Dear colleague,

For electrons confined to one Landau level, the Coulomb interaction reduces to a sequence of pair energies V₀, V₁, V₂, …, the Haldane pseudopotentials. I derive below how the level index and the thickness of the layer enter these energies, and then evaluate them for the n = 1 level of a model graphene channel.

1. Premises and conventions

I use SI units. The following five premises set the range of validity.

(a) Electrons of charge −e, with e > 0, move in an unbounded plane without disorder, in a uniform field B > 0 along the normal z. The magnetic length is ℓ = √(ħ/(eB)), and the kinetic momentum is Π = p + eA, with A the vector potential.

(b) The kinetic energy has one of two forms. One is an isotropic parabolic band, Π²/(2μ), with mass μ. The other, my model of graphene, is the massless Dirac Hamiltonian v_D(σ_xΠ_x + σ_yΠ_y), where v_D is a velocity and the Pauli matrices act on two sublattice components. The second valley has the same Hamiltonian with the two components interchanged.

(c) The state of each electron is a product of an in-plane state and a state of motion along z. The latter is the same for all electrons and for both sublattice components, and its probability density ρ(z) integrates to 1.

(d) The electrons interact by Coulomb's law in a uniform medium of relative permittivity ε, with no screening gate and no dielectric interface. The interaction acts as the identity on spin, valley and sublattice.

(e) The interaction is projected onto one Landau level and onto the one state of motion along z. This is first-order degenerate perturbation theory, in which transitions to other levels are omitted.

The vectors r and q lie in the plane, and a function of r is written as ∫ d²q/(2π)² exp(iq·r) times its Fourier transform. I abbreviate

k = qℓ,  t = q²ℓ²,  U = e²/(4πε₀εℓ),

so that U is the Coulomb energy at one magnetic length. The Laguerre polynomials are

Lⱼ(t) = Σ (−t)^ν j!/[(ν!)² (j − ν)!],  summed over ν = 0, …, j.  (1)

In particular L₀ = 1, L₁ = 1 − t and L₂ = 1 − 2t + t²/2.

2. Cyclotron motion and guiding centre

The canonical commutators and curl A = B along z give [Π_x, Π_y] = −iħeB = −iħ²/ℓ². Split the position as r = R + η, where the cyclotron coordinate is

η = (ℓ²/ħ)(Π_y, −Π_x)

and the remainder R is the guiding centre. The guiding centre commutes with Π. For example,

[R_x, Π_x] = iħ − (ℓ²/ħ)[Π_y, Π_x] = iħ − iħ = 0,

and the other components follow in the same way. Hence R commutes with η and with either kinetic energy. The commutator of the components of η follows from that of Π. That of R must cancel it, because the components of r commute:

[η_x, η_y] = −iℓ²,  [R_x, R_y] = +iℓ².  (2)

The in-plane state space is therefore a product of two factors. The kinetic energy acts on the cyclotron factor and selects the Landau level, while the guiding-centre factor labels the degenerate states within it. To project onto a level is to take an expectation value in the first factor and leave the second as an operator.

3. A matrix element that serves twice

Let S be a vector with Hermitian components obeying [S_x, S_y] = ±iλ², where λ is a length. With the same choice of sign, define c = (S_x ± iS_y)/(√2 λ). Then

[c, c†] = 1,  S² = λ²(2c†c + 1),

so S describes an oscillator with number states |j⟩. Put ζ = λ(q_x ± iq_y)/√2, so that q·S = ζc† + ζ*c and |ζ|² = q²λ²/2. The commutator of c and c† is a number, so the Baker–Campbell–Hausdorff formula gives

exp(iq·S) = exp(−|ζ|²/2) exp(iζc†) exp(iζ*c).  (3)

Expand the last two exponentials. A term contributes to a diagonal element when it has equal powers ν of c† and c. The state c^ν|j⟩ has squared norm j!/(j − ν)!, and the two expansions supply the factor (−|ζ|²)^ν/(ν!)². The sum over ν is the polynomial (1), so

⟨j|exp(iq·S)|j⟩ = Lⱼ(q²λ²/2) exp(−q²λ²/4).  (4)

In an off-diagonal element between ⟨j′| and |j⟩, the powers of ζ and ζ* differ by j′ − j in every term. That element is proportional to exp[±i(j′ − j)θ], where θ is the direction of q, and its average over θ vanishes.

4. The form factor of a level

Apply this to S = η, with λ = ℓ and the lower sign. I use the ladder operator a = ℓ(Π_x − iΠ_y)/(√2 ħ), which equals −ic; the phase leaves diagonal elements unchanged. The parabolic kinetic energy becomes (ħeB/μ)(a†a + 1/2), so level n has the cyclotron state |n⟩.

Since η and R commute, exp(iq·r) = exp(iq·η) exp(iq·R). By (4), projection onto the level makes the replacement

exp(iq·r) → f(t) exp(−t/4) exp(iq·R),  (5)

where the form factor of the parabolic band is

f(t) = Lₙ(t/2).  (6)

In the Dirac case the Hamiltonian sends a spinor with components (φ₁, φ₂) to (√2 ħv_D/ℓ)(aφ₂, a†φ₁). Because a|n⟩ = √n |n − 1⟩ and a†|n − 1⟩ = √n |n⟩, the normalised spinor

(|n − 1⟩, |n⟩)/√2,  n ≥ 1,

is an eigenstate with energy (ħv_D/ℓ)√(2n). The operator exp(iq·r) does not mix the two components, so its expectation value is the mean of two elements of the type (4). Equation (5) holds again, now with

f(t) = [Lₙ₋₁(t/2) + Lₙ(t/2)]/2.  (7)

Interchanging the components leaves this mean unchanged, so both valleys have the same form factor. The zero-energy spinor (0, |0⟩) has f = 1, as does the lowest parabolic level. Neither μ nor v_D appears in a form factor, so you need neither to compute the pseudopotentials.

5. The thickness factor

The three-dimensional Fourier transform of the Coulomb energy is e²/[ε₀ε(q² + q_z²)]. For two electrons at heights z and z′, with ξ = |z − z′|, I transform back in q_z. Closing the contour around the pole at q_z = iq gives

∫ (dq_z/2π) exp(iq_zξ)/(q² + q_z²) = exp(−qξ)/(2q).

The in-plane transform at fixed heights is thus v(q) exp(−qξ), with

v(q) = e²/(2ε₀εq) = 2πUℓ/q.  (8)

By premises (c) and (e), each height is to be averaged with the weight ρ. The interaction of electrons 1 and 2 becomes

∫ d²q/(2π)² v(q) F(q) exp[iq·(r₁ − r₂)],  (9)

F(q) = ∫∫ dz dz′ ρ(z) ρ(z′) exp(−q|z − z′|).  (10)

Normalisation gives F(0) = 1, and a sheet of zero thickness has F = 1 at every q.

6. The pair energies

Apply (5) to each electron in (9), with q for the first and −q for the second. The two form factors are equal, and the projected pair interaction is

H₁₂ = ∫ d²q/(2π)² v(q) F(q) f(t)² exp(−t/2) exp(iq·D),  (11)

where D = R₁ − R₂. Operators of different electrons commute, so (2) gives [D_x, D_y] = 2iℓ². Section 3 therefore applies a second time, with λ² = 2ℓ². I call the number states of this oscillator |m⟩, with m = 0, 1, 2, …. The integer m is the relative angular momentum of the guiding centres, and their squared separation is D² = 2ℓ²(2m + 1).

Apart from exp(iq·D), the integrand of (11) is independent of the direction of q. The angular integration therefore removes all elements off the diagonal in m. The centre of the pair, (R₁ + R₂)/2, commutes with D and is absent from (11), so the energy does not depend on its state. The eigenvalues of H₁₂ are thus its diagonal elements, for which (4) supplies

⟨m|exp(iq·D)|m⟩ = Lₘ(t) exp(−t/2).

The two Gaussians combine to exp(−t), and we have the general result

Vₘ = ∫ d²q/(2π)² v(q) F(q) f(q²ℓ²)² Lₘ(q²ℓ²) exp(−q²ℓ²).  (12)

For level n of the parabolic band it reads

Vₘ⁽ⁿ⁾ = ∫ d²q/(2π)² v(q) F(q) [Lₙ(q²ℓ²/2)]² Lₘ(q²ℓ²) exp(−q²ℓ²).  (13)

For graphene you insert (7) in (12). With the Coulomb form (8), the factor q in the area element cancels the 1/q, leaving

Vₘ = U ∫₀^∞ dk F(k/ℓ) f(k²)² Lₘ(k²) exp(−k²).  (14)

The projected interaction of any number of electrons is the sum over pairs of Σₘ VₘPₘ, where Pₘ projects the pair onto relative angular momentum m. At a given electron number, two levels with the same Vₘ and the same number of available spin and valley states therefore have the same interaction spectrum. Since Σₘ Pₘ = 1, adding a constant to all Vₘ shifts every energy equally at fixed electron number. The eigenstates and excitation energies are set by differences of pseudopotentials.

Exchanging the two electrons reverses D and leaves the centre unchanged. This is the parity operation of the oscillator, which multiplies |m⟩ by (−1)ᵐ. If the electrons share one spin and valley state, all other factors of the pair state are symmetric, and the Pauli principle requires odd m. The first difference that enters for such polarised electrons is V₁ − V₃.

7. Closed forms at zero thickness

Set F = 1. Three levels can be treated together by writing f = 1 − γt. From (6) and (7),

γ = 0 for n = 0,
γ = 1/2 for the parabolic n = 1 level,
γ = 1/4 for the graphene n = 1 level,

the last because [L₀(t/2) + L₁(t/2)]/2 = 1 − t/4. Changing variable in (14) from k to t, with dk = dt/(2√t), gives

Vₘ = (U/2)[Mₘ(1/2) − 2γMₘ(3/2) + γ²Mₘ(5/2)],  (15)

Mₘ(s) = ∫₀^∞ dt t^(s−1) Lₘ(t) exp(−t).

To find these moments I use the Laguerre generating function,

Σₘ Lₘ(t) wᵐ = exp[−tw/(1 − w)]/(1 − w).

Multiply it by t^(s−1) exp(−t) and integrate. For s > 0 and |w| < 1 this may be done term by term, because |Lₘ(t)| ≤ exp(t/2) for t ≥ 0. The exponents add to −t/(1 − w), and Euler's integral gives

Σₘ Mₘ(s) wᵐ = Γ(s)(1 − w)^(s−1).

The binomial series then yields

Mₘ(s) = Γ(s)(1 − s)(2 − s)…(m − s)/m!,  (16)

where the product is 1 for m = 0. At s = 1/2 the numerator is Γ(m + 1/2), so the lowest level has

Vₘ⁽⁰⁾ = U Γ(m + 1/2)/(2 m!).  (17)

Raising s by one in (16) multiplies Γ(s) by s, adds the factor −s at the start of the product and removes m − s from its end. Hence Mₘ(s + 1) = −s²Mₘ(s)/(m − s). Using this twice,

Mₘ(3/2)/Mₘ(1/2) = −1/[4(m − 1/2)],

Mₘ(5/2)/Mₘ(1/2) = 9/[16(m − 1/2)(m − 3/2)].

Equation (15) becomes

Vₘ/Vₘ⁽⁰⁾ = 1 + γ/[2(m − 1/2)] + 9γ²/[16(m − 1/2)(m − 3/2)].  (18)

Over the common denominator (m − 1/2)(m − 3/2), the numerator is

m² − (2 − γ/2)m + 3/4 − 3γ/4 + 9γ²/16.

For γ = 1/2 this is m² − 7m/4 + 33/64, which factorises:

Vₘ⁽¹⁾ = Vₘ⁽⁰⁾ (m − 3/8)(m − 11/8)/[(m − 1/2)(m − 3/2)].  (19)

For γ = 1/4 it is m² − 15m/8 + 153/256. Completing the square, and marking the graphene n = 1 level by G, I obtain

Vₘᴳ = Vₘ⁽⁰⁾ [(m − 15/16)² − 9/32]/[(m − 1/2)(m − 3/2)].  (20)

At m = 0 the ratios to the lowest level are 11/16 in (19) and 51/64 in (20), so both n = 1 levels have a reduced V₀. At m = 1 they are 15/16 and 71/64: the parabolic form factor lowers V₁, whereas the graphene form factor raises it. For m ≥ 2 both corrections in (18) are positive, so both levels lie above the lowest one.

As m grows, (18) tends to 1, and Stirling's formula turns (17) into U/(2√m). This is the Coulomb energy of two point charges a distance 2ℓ√m apart, which is the large-m separation of the guiding centres found in section 6.

8. The Fang–Howard layer

For a layer of finite thickness I take the Fang–Howard profile as a further premise:

ρ(z) = (b³/2) z² exp(−bz) for z > 0,

with ρ = 0 for z < 0. It is normalised, and its mean depth is 3/b. The integrand of (10) involves the separation ξ, so I first find the probability density W(ξ) for ξ ≥ 0. The two orderings of the electrons contribute equally:

W(ξ) = 2∫₀^∞ dz ρ(z) ρ(z + ξ) = (b⁶/2) exp(−bξ) ∫₀^∞ dz (z⁴ + 2ξz³ + ξ²z²) exp(−2bz).

The three terms of the last integral are 3/(4b⁵), 3ξ/(4b⁴) and ξ²/(4b³). Therefore

W(ξ) = (b/8)(3 + 3bξ + b²ξ²) exp(−bξ).  (21)

Now F is the integral of W(ξ) exp(−qξ) over ξ ≥ 0. With x = q/b, integration term by term gives

F = (1/8)[3/(1 + x) + 3/(1 + x)² + 2/(1 + x)³] = (8 + 9x + 3x²)/[8(1 + x)³].  (22)

The same density gives the moments ⟨ξ⟩ = 15/(8b) and ⟨ξ²⟩ = 6/b². In (14) we have x = k/(bℓ), so for a given level and m the ratio Vₘ/U is a function of the single parameter bℓ.

9. What thickness does to each Vₘ

Each Vₘ is the expectation value of Uℓ/√(r² + ξ²), with r here the in-plane distance between the electrons, in a pair state whose in-plane part does not depend on ρ. For ξ > 0 this quantity is positive and smaller than Uℓ/r. A finite thickness therefore lowers every Vₘ and leaves it positive.

To find the lowering for a thin layer, use the inequality 0 ≤ exp(−y) − 1 + y ≤ y²/2, valid for y ≥ 0. Averaging it with y = qξ shows that F = 1 − q⟨ξ⟩ plus a remainder between 0 and q²⟨ξ²⟩/2. The Gaussian in (14) makes the integral of this remainder finite, and its contribution is of order U⟨ξ²⟩/ℓ² at fixed m. With k dk = dt/2, the first-order change is

δVₘ = −U⟨ξ⟩Cₘ/(2ℓ),  Cₘ = ∫₀^∞ dt f(t)² Lₘ(t) exp(−t).  (23)

The Laguerre polynomials are orthonormal with weight exp(−t), so Cₘ is the coefficient of Lₘ in the expansion of f². Substituting t = L₀ − L₁ and t² = 2L₀ − 4L₁ + 2L₂ into (1 − γt)² gives

C₀ = 1 − 2γ + 2γ²,  C₁ = 2γ(1 − 2γ),  C₂ = 2γ²,

and Cₘ = 0 for m ≥ 3. The triple (C₀, C₁, C₂) is (1, 0, 0) for the lowest level, (1/2, 0, 1/2) for the parabolic n = 1 level and (5/8, 1/4, 1/8) for the graphene n = 1 level.

In the first two levels, then, no odd pseudopotential changes at first order in the thickness. In the graphene n = 1 level V₁ does change, by −U⟨ξ⟩/(8ℓ), so polarised electrons there feel the thickness at first order. If you sweep the field at fixed ε and ρ, the zero-thickness values scale as U, that is as √B, while the shifts (23) scale as U/ℓ, that is as B.

10. Numbers for the graphene n = 1 level

Take the Dirac channel at B = 10 T, embedded in a dielectric with an assumed permittivity ε = 4. For its extent along z I assume the profile of section 8, with an assumed b = 10 nm⁻¹, which puts the mean depth at 0.30 nm. The energies below rest on these assumed parameters and belong to the model.

The scales are ℓ = 8.11 nm and U = 44.4 meV, with bℓ = 81.1 and ⟨ξ⟩ = 0.1875 nm. The table lists energies in meV. The first three energy columns are the zero-thickness values (17), (19) and (20). The fourth is the integral (14), evaluated numerically with f = 1 − k²/4 and the factor (22). The last is the amount by which thickness lowers the graphene value.

m | Vₘ⁽⁰⁾ | Vₘ⁽¹⁾ | Vₘᴳ | Vₘᴳ with thickness | lowering
0 | 39.32 | 27.04 | 31.34 | 31.02 | 0.3162
1 | 19.66 | 18.43 | 21.81 | 21.68 | 0.1278
2 | 14.75 | 19.97 | 16.67 | 16.60 | 0.0638
3 | 12.29 | 13.98 | 13.02 | 13.02 | 0.0016
4 | 10.75 | 11.69 | 11.18 | 11.18 | 0.0006
5 | 9.68 | 10.30 | 9.97 | 9.97 | 0.0003

For m = 0, 1 and 2, the first-order formula (23) predicts lowerings of 0.320 meV, 0.128 meV and 0.0641 meV, each within 2 per cent of the last column. For m = 3, where the first-order term vanishes, the lowering is less than a tenth of that for m = 2.

At zero thickness the difference V₁ − V₃ for polarised electrons is 4.45 meV in the parabolic n = 1 level, 7.37 meV in the lowest level and 8.79 meV in the graphene n = 1 level, the largest of the three. The assumed thickness reduces the graphene value by 1.4 per cent, to 8.67 meV, which still exceeds that of the lowest level at zero thickness.

Evaluating (14) with the factor (22) extends this comparison to other thicknesses: the plot shows V₁ − V₃ for the three levels against the mean depth 3/b, at fixed B = 10 T and ε = 4. The graphene curve falls linearly from its zero-thickness value of 8.79 meV, because V₁ changes at first order in (23). The other two curves start with zero slope, since C₁ and C₃ both vanish in those levels.

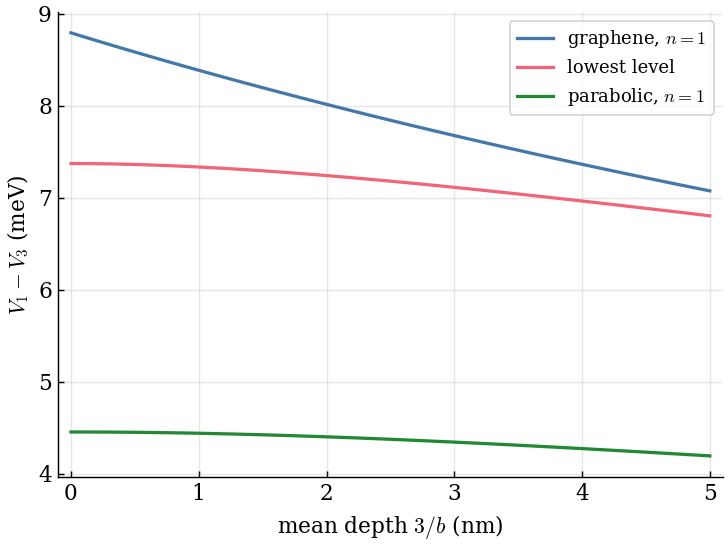

